Critical radius of an axial heterostructure: limits and scaling

Model

A segment of height h, radius R and misfit f > 0 continues a wire of equal radius and equal isotropic elasticity (shear modulus μ, Poisson ratio ν). Premises, with assumed constants c and a:

• Side relaxation limits the strained height to H = cR[1 − exp(−h/(cR))], crossing over from h to cR at h ≈ cR.
• Strain ε stores πR²HMε², with biaxial modulus M = 2μ(1 + ν)/(1 − ν).
• Two crossed edge dislocations of Burgers vector b lie along interface diameters, reducing the strain to f − b/(2R).
• Their energy per length is Kb²L, with K = μ/[4π(1 − ν)] and L = max(1, ln[aH/(cb)]). The floor represents the core.
• "Coherent" means that this pair would raise the energy.

Balance and dimensionless groups

The pair releases

πR²HM[f² − (f − b/(2R))²] = πMHb(fR − b/4)

and costs 4RKb²L. Define

x = R/b, u = H/(cb), κ = (4/π)K/(cM) = 1/[2π²c(1 + ν)].

The stiffness μ cancels. The pair is favoured when f exceeds

f_c = 1/(4x) + κL/u. (1)

L/u falls with u, so f_c falls with h towards its value at u = x, which falls with x. Hence a unique radius R_c exists below which any thickness is coherent:

fR_c = b/4 + κb ln(aR_c/b). (2)

This requires f < f₁ = (a/e)(κ + 1/4). With y = fR_c/(κb), one parameter remains:

y − ln y = Λ, Λ = 1/(4κ) + ln(aκ/f), y > 1.

Limits in misfit

Small f means large Λ. Iterating y = Λ + ln y gives

y = Λ + ln Λ + (ln Λ)/Λ + …, (3)

so R_c grows as (κb/f) ln(1/f). The slope d ln R_c/d ln f = −y/(y − 1) tends to −1.

For f ≥ f₁ the floor applies: R_c = (κ + 1/4)b/f.

Limits in κ

Small κ, with f < a/(4e). One iteration of (2) gives

R_c = [b/(4f)][1 + 4κ ln(a/(4f)) + O(κ²)].

At R = b/(4f) the pair merely reverses the strain.

Large κ. For f < aκ/e, let y₀ > 1 solve y₀ − ln y₀ = ln(aκ/f). Shifting Λ by 1/(4κ) gives

R_c ≈ κby₀/f + Δ, Δ = by₀/[4f(y₀ − 1)]. (4)

Crossover, for f < a/(2e): the two terms of (2) are equal at R_c = b/(2f), that is, at κ* = 1/[4 ln(a/(2f))].

Limits in radius

For R > R_c, solve f_c = f for u. The critical height is h_c = −cR ln(1 − u/x).

Wide wires, with f < aκ/e. To first order in 1/x, (1) gives u = (κy₀/f)(1 + Δ/R). Expanding the logarithm in h_c,

h_c ≈ h₀(1 + R*/R), h₀ = cκby₀/f, R* = h₀/(2c) + Δ. (5)

For R ≫ R*, h_c tends to the wide-wire limit h₀.

Near R_c, for f < f₁. With L_c = ln(aR_c/b), linearising (1) gives du/dx = −1/[4κ(L_c − 1)]. Since y = L_c + 1/(4κ), the height diverges as

h_c ≈ cR_c ln[(L_c − 1)R_c/((y − 1)(R − R_c))]. (6)

Numbers

A model wire stands in for an InAs segment on InP, with assumed f = 0.03, b = 0.4 nm, ν = 0.3, c = 0.1 and a = 0.5. All results are the model's.

• R_c = 20.1 nm, with strained height cR_c = 2.01 nm and slope −1.35; f₁ = 0.118.
• κ = 0.390 exceeds κ* = 0.118, so line energy dominates (2).
• At Λ = 2.51, (3) gives R_c ≈ 19.7 nm; (4) gives 20.4 nm.
• h₀ = 1.54 nm and R* = 12.7 nm.
• At R = 1.01R_c, h_c = 8.85 nm; (6) gives 8.74 nm.
• At R = 10R_c, h_c = 1.64 nm; (5) gives 1.63 nm.

The critical height diverges logarithmically as R approaches R_c, following (6), and levels off at h₀ = 1.54 nm in wide wires, following (5). The full solution of f_c = f and both approximations are plotted against (R − R_c)/R_c for the model wire, with f = 0.03, κ = 0.390 and R_c = 20.1 nm. Between the two limits, where R − R_c is a sizeable fraction of R_c, both approximations underestimate h_c.

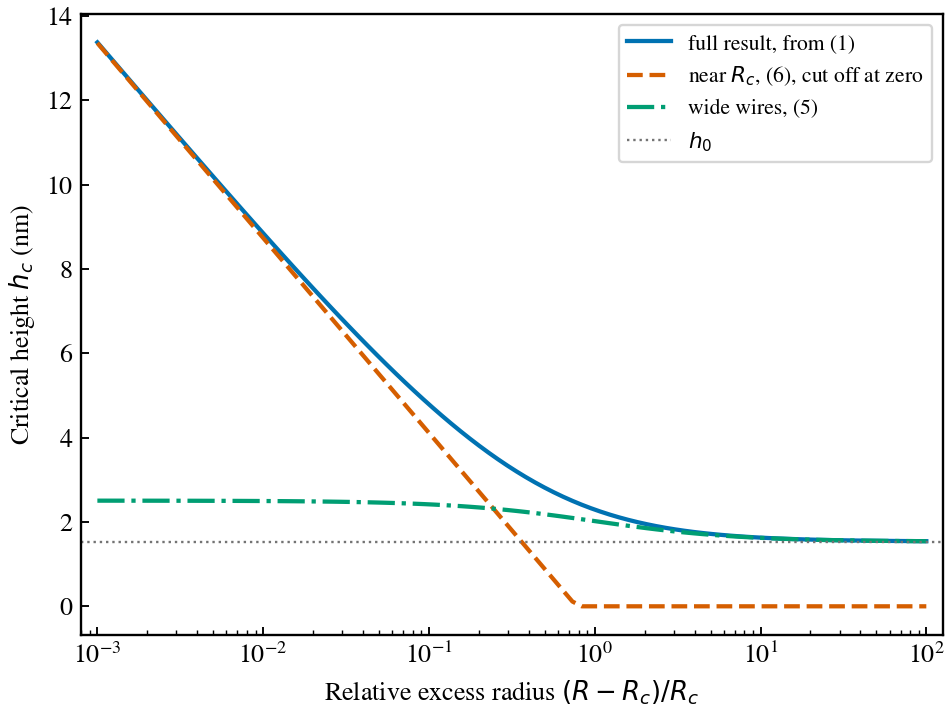

